# Coating a porous sphere and a flat porous layer

In a flat porous layer, self-limiting vapour deposition drives a sharp front inward. Gas density falls linearly across the coated part, and the front's depth grows as $\sqrt{t}$. Here the same model (fast reaction, negligible gas storage, constant surface density) describes a silica-gel grain of radius $R=100$ µm in the water step of alumina deposition, with rough typical parameters.

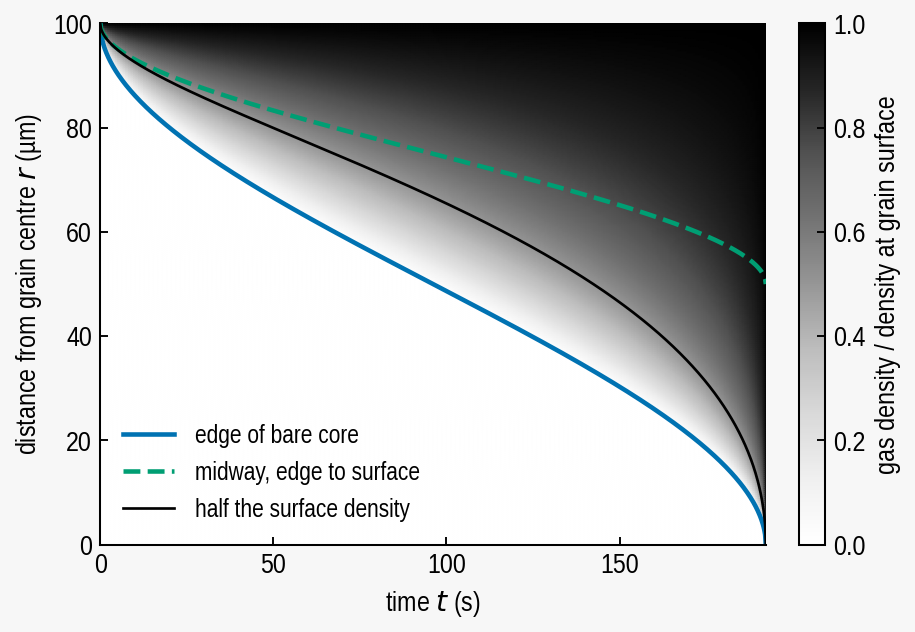

**Blue: the front, at radius $r_c$.** Its steep start follows the flat-layer law. A flat front would keep slowing, reaching only $R/\sqrt3\approx58$ µm by the time this grain closes. In the sphere, speed is current divided by a shrinking area, proportional to $1/[r_c(1-r_c/R)]$. It is lowest at $r_c=R/2$; read the time there and compare it with the time left.

**Dashed teal: the midpoint of the shell.** In a flat layer, half the surface density would always sit here.

**Black: where it sits in the sphere.** The same current crosses smaller areas further in, so the gradient steepens towards the core. Density is now linear in $1/r$, which puts the half-density radius at the harmonic mean of $r_c$ and $R$. At 150 s, take $r_c$ from the blue curve, compute $2r_cR/(r_c+R)$, and check it against the black one.